\section*{Mean number of lines cut by a random scratch}

\subsection*{1. Premises and conventions}

The layout is a model array of aluminium bus lines in a polished surface. The lines are straight and parallel, with pitch $p$ and width $w<p$. Take $x$ along the lines and $y$ across them. The centrelines lie at
\begin{equation}
y_k = kp, \qquad k=0,\pm1,\pm2,\dots
\end{equation}

A scratch is a straight segment of length $L$ and zero width. Its midpoint has the coordinate $y$, and $\theta$ is its angle to the lines. A segment has no head or tail, so $0\le\theta<\pi$ covers every direction once.

Premises on the randomness:
\begin{itemize}
\item[(a)] For every given $L$ and $\theta$, the midpoint coordinate $y$ is uniform over one pitch, $0\le y<p$.
\item[(b)] For every given $L$, the angle $\theta$ is uniform on $[0,\pi)$.
\item[(c)] The array extends beyond both ends of every scratch, and its lines run past the scratch in $x$.
\item[(d)] The mean length $\langle L\rangle$ is finite.
\end{itemize}

Convention: a line is \emph{cut} when the scratch crosses its centreline. Section 7 treats two other counts, \emph{touched} and \emph{severed}, in which the width $w$ enters.

No material property of the metal appears in these premises. The results depend on geometry alone.

\subsection*{2. A counting lemma}

Let $b\ge0$ be a fixed length, and let $n_b(y)$ be the number of centrelines within $b/2$ of the point $y$:
\begin{equation}
n_b(y)=\sum_{k=-\infty}^{\infty}\chi\!\left(|y-kp|\le \tfrac{b}{2}\right),
\end{equation}
where $\chi$ is 1 if its condition is true and 0 otherwise. Average over the uniform $y$:
\begin{equation}
\overline{n_b}=\frac1p\int_0^p n_b(y)\,dy
=\frac1p\sum_{k}\int_0^p \chi\!\left(|y-kp|\le\tfrac b2\right)dy .
\end{equation}
Sum and integral may be exchanged because every term is non-negative. In term $k$ put $u=y-kp$. The range of $u$ becomes $[-kp,\,p-kp)$. These ranges tile the whole real axis without overlap as $k$ runs over the integers, so
\begin{equation}
\overline{n_b}=\frac1p\int_{-\infty}^{\infty}\chi\!\left(|u|\le\tfrac b2\right)du=\frac bp .
\label{lemma}
\end{equation}
The lemma holds for $b$ smaller or larger than $p$.

\subsection*{3. Fixed length and direction}

Across the lines the scratch has the extent
\begin{equation}
a=L\sin\theta\ \ge 0 ,
\end{equation}
and it covers the interval from $y-a/2$ to $y+a/2$. For $a>0$ it crosses centreline $k$ if $kp$ lies in this interval, that is, if $|y-kp|\le a/2$. The end points have probability zero and may be counted either way. A straight segment with $a>0$ meets each centreline at most once, so crossings and cut lines are the same number $n$. Equation \eqref{lemma} with $b=a$ gives
\begin{equation}
\overline{n}(L,\theta)=\frac{L\sin\theta}{p}.
\label{fixed}
\end{equation}
A scratch perpendicular to the lines has the mean $L/p$; a parallel one has the mean zero.

\subsection*{4. Average over directions}

By premise (b) the density of $\theta$ is $1/\pi$. Hence
\begin{equation}
\overline{n}(L)=\frac1\pi\int_0^\pi\frac{L\sin\theta}{p}\,d\theta
=\frac{L}{\pi p}\Big[-\cos\theta\Big]_0^\pi
=\frac{2L}{\pi p}.
\label{main}
\end{equation}

\textbf{Check by the other order of integration, for $L<p$.} Let $d$ be the distance from the midpoint to the nearest centreline. It is uniform on $[0,p/2]$. Every other centreline is at least $p/2>L/2$ away and cannot be reached. The nearest one is crossed if $\sin\theta\ge 2d/L$. For $d\le L/2$ the favourable angles run from $\arcsin(2d/L)$ to $\pi-\arcsin(2d/L)$, which is the fraction
\begin{equation}
1-\frac2\pi\arcsin\frac{2d}{L}=\frac2\pi\arccos\frac{2d}{L}
\end{equation}
of all directions. For $d>L/2$ the fraction is zero. With $t=2d/L$,
\begin{equation}
\overline n(L)=\frac2p\int_0^{L/2}\frac2\pi\arccos\frac{2d}{L}\,dd
=\frac{2L}{\pi p}\int_0^1\arccos t\,dt=\frac{2L}{\pi p},
\end{equation}
since integration by parts gives
\begin{equation}
\int_0^1\arccos t\,dt=\Big[t\arccos t\Big]_0^1+\int_0^1\frac{t\,dt}{\sqrt{1-t^2}}=0+1 .
\end{equation}
This agrees with \eqref{main}.

\subsection*{5. Distribution of lengths}

Now let $L$ be random. Premises (a) and (b) hold at every given $L$, so \eqref{main} is the conditional mean of $n$ at that length. Averaging it over the lengths gives
\begin{equation}
\boxed{\ \langle n\rangle=\frac{2\langle L\rangle}{\pi p}\ }
\label{result}
\end{equation}
The conditional mean is linear in $L$. Therefore no other feature of the length distribution enters.

For $M$ scratches the means add:
\begin{equation}
\langle N\rangle = M\,\frac{2\langle L\rangle}{\pi p}.
\label{many}
\end{equation}
This step needs no independence between scratches. $N$ counts cuts: a line cut by two scratches contributes two.

\textbf{Role of premise (b).} Suppose that direction and length are correlated, while (a) still holds. Then \eqref{fixed} gives
\begin{equation}
\langle n\rangle=\frac{\langle L\sin\theta\rangle}{p}.
\end{equation}
Take two equally frequent kinds of scratch, one of length $L_a$ parallel to the lines and one of length $L_b$ perpendicular to them. The mean is $L_b/(2p)$. Exchange the two directions and it becomes $L_a/(2p)$, at the same mean length. If direction is independent of length but not uniform, the average factorises:
\begin{equation}
\langle n\rangle=\frac{\langle L\rangle\langle\sin\theta\rangle}{p}.
\end{equation}
The mean length is then still sufficient, with $\langle\sin\theta\rangle$ in place of $2/\pi$.

\subsection*{6. Sub-pitch scratches}

Let every length satisfy $L<p$. Two centrelines are at least $p$ apart, and the scratch covers an interval of length $a\le L<p$. It therefore cuts at most one line, and $n$ is 0 or 1. The mean of such a variable is the probability of the value 1:
\begin{equation}
q\equiv P(n=1)=\langle n\rangle=\frac{2\langle L\rangle}{\pi p}.
\label{prob}
\end{equation}
Because $n^2=n$, the variance is
\begin{equation}
\langle n^2\rangle-\langle n\rangle^2=q-q^2=q(1-q).
\end{equation}
For sub-pitch scratches the mean length thus fixes the whole distribution of $n$.

Let $M$ scratches be drawn independently, each with its length, direction and position from the same law. Then $N$ is a sum of $M$ independent variables, each 1 with probability $q$ and 0 otherwise:
\begin{equation}
P(N=j)=\binom{M}{j}q^j(1-q)^{M-j}.
\end{equation}
The mean is $Mq$, in accord with \eqref{many}. The standard deviation and the probability of no cut are
\begin{equation}
\sigma_N=\sqrt{Mq(1-q)},\qquad P(N=0)=(1-q)^M .
\label{binom}
\end{equation}

\textbf{Longer scratches.} Equation \eqref{result} keeps its form for $L>p$, but \eqref{prob} does not. At fixed $a<p$ the count is 0 or 1, and the probability of at least one cut is $a/p$. At $a\ge p$ the covered interval contains at least one centreline, and the probability is 1. Let $\theta_1=\arcsin(p/L)$. The symmetry of $\sin\theta$ about $\pi/2$ gives, for $L\ge p$,
\begin{align}
P(n\ge1)&=\frac2\pi\left[\int_0^{\theta_1}\frac{L\sin\theta}{p}\,d\theta+\int_{\theta_1}^{\pi/2}d\theta\right]\nonumber\\
&=\frac2\pi\left[\frac{L-\sqrt{L^2-p^2}}{p}+\arccos\frac pL\right].
\label{long}
\end{align}
For $L>p$ this is less than $2L/(\pi p)$, because the integrand $L\sin\theta/p$ has been replaced by the smaller value 1 for $\theta_1<\theta\le\pi/2$.

Consequence: the mean length does not fix $P(n\ge1)$ once lengths above $p$ occur. If all scratches have length $p$, the probability is $2/\pi$. If half have length $p/2$ and half $3p/2$, the mean length is again $p$. The short half follows the linear law and the long half lies below it, so the probability is less than $2/\pi$.

\subsection*{7. Lines of finite width}

Metal line $k$ fills the strip $|y-kp|\le w/2$. Two further counts follow from the lemma.

\textbf{Touched.} The scratch meets some metal of line $k$ if its interval overlaps the strip, that is, if $|y-kp|\le(a+w)/2$. Set $b=a+w$ in \eqref{lemma} and average over direction and length:
\begin{equation}
\langle n_{\rm t}\rangle=\frac1p\left(w+\frac{2\langle L\rangle}{\pi}\right).
\label{touch}
\end{equation}
Again the mean length suffices.

\textbf{Severed.} The scratch runs through the line from edge to edge if its interval contains the whole strip. This requires $a\ge w$ and $|y-kp|\le(a-w)/2$. With $b=a-w$ the mean at fixed $L$ and $\theta$ is $(a-w)/p$ for $a\ge w$, and zero for $a<w$. For $L\le w$ the average over directions vanishes. For $L>w$ let $\theta_0=\arcsin(w/L)$:
\begin{align}
\overline{n_{\rm s}}(L)&=\frac{2}{\pi p}\int_{\theta_0}^{\pi/2}(L\sin\theta-w)\,d\theta\nonumber\\
&=\frac{2}{\pi p}\left[L\cos\theta_0-w\left(\frac\pi2-\theta_0\right)\right]\nonumber\\
&=\frac{2}{\pi p}\left[\sqrt{L^2-w^2}-w\arccos\frac wL\right].
\label{sever}
\end{align}
The integrand is positive for $\theta_0<\theta\le\pi/2$, so $\overline{n_{\rm s}}(L)>0$ for every $L>w$.

This function is not linear in $L$, and the mean length does not determine its average. If all scratches have length $w$, none severs a line, apart from cases of probability zero. If half have length $w/2$ and half $3w/2$, the mean length is the same and the mean number of severed lines is positive.

The three counts are ordered. A severed line has its centreline crossed, and a line whose centreline is crossed is touched. Hence
\begin{equation}
\langle n_{\rm s}\rangle\le\langle n\rangle\le\langle n_{\rm t}\rangle .
\end{equation}

\subsection*{8. Illustration: sub-pitch scratches on aluminium bus lines}

Given layout: pitch $p=$ 4000~nm and line width $w=$ 1000~nm. Given number of scratches: $M=$ 20, drawn independently under premises (a) to (d). The length distribution is assumed:

\begin{center}
\begin{tabular}{lccc}
\hline
length (nm) & 500 & 800 & 2000\\
probability & 0.5 & 0.3 & 0.2\\
\hline
\end{tabular}
\end{center}

All lengths are below the pitch, so Section 6 applies. The mean length is
\begin{equation}
\langle L\rangle=\sum_i f_iL_i ,
\end{equation}
which is 890~nm. Equation \eqref{prob} gives a cut probability per scratch of $q=$ 0.142. From \eqref{many}, the expected number of cuts is 2.83. From \eqref{binom}, the standard deviation is 1.56, and the probability that the array has no cut is 0.0471.

For the severed count, the two shorter lengths are below $w$ and contribute nothing. The longest contributes with its probability $f_3$:
\begin{equation}
\langle n_{\rm s}\rangle=f_3\,\overline{n_{\rm s}}(L_3).
\end{equation}
The three mean counts are:

\begin{center}
\begin{tabular}{lcc}
\hline
count & per scratch & for all $M$ scratches\\
\hline
touched, \eqref{touch} & 0.392 & 7.83\\
cut, \eqref{result} & 0.142 & 2.83\\
severed, \eqref{sever} & 0.0218 & 0.436\\
\hline
\end{tabular}
\end{center}

Replace the distribution by a single length equal to $\langle L\rangle$. The rows for touched and cut lines stay as they are. The severed row drops to zero, because $\langle L\rangle<w$. These numbers belong to the model with the assumed length distribution.

The plot below shows the three mean counts per scratch against a fixed length $L$, averaged over position and direction, for $p=$ 4000~nm and $w=$ 1000~nm. The touched and cut counts are parallel straight lines, so only the mean length matters for them. The severed count is zero up to $L=w$, which lies just above the marked $\langle L\rangle$, and then curves upward.

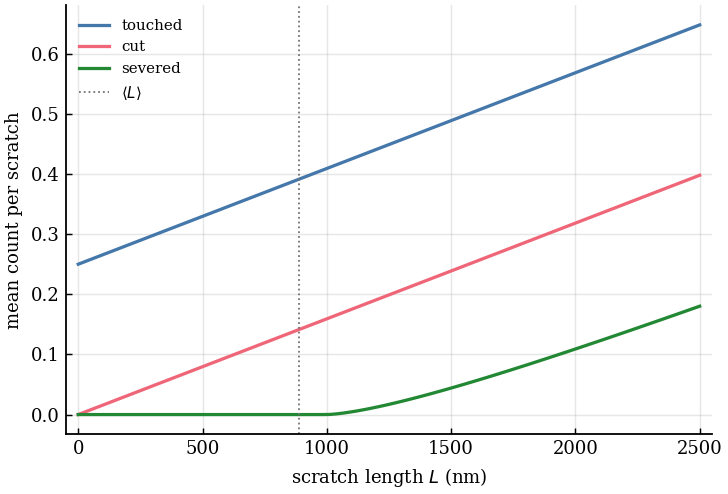

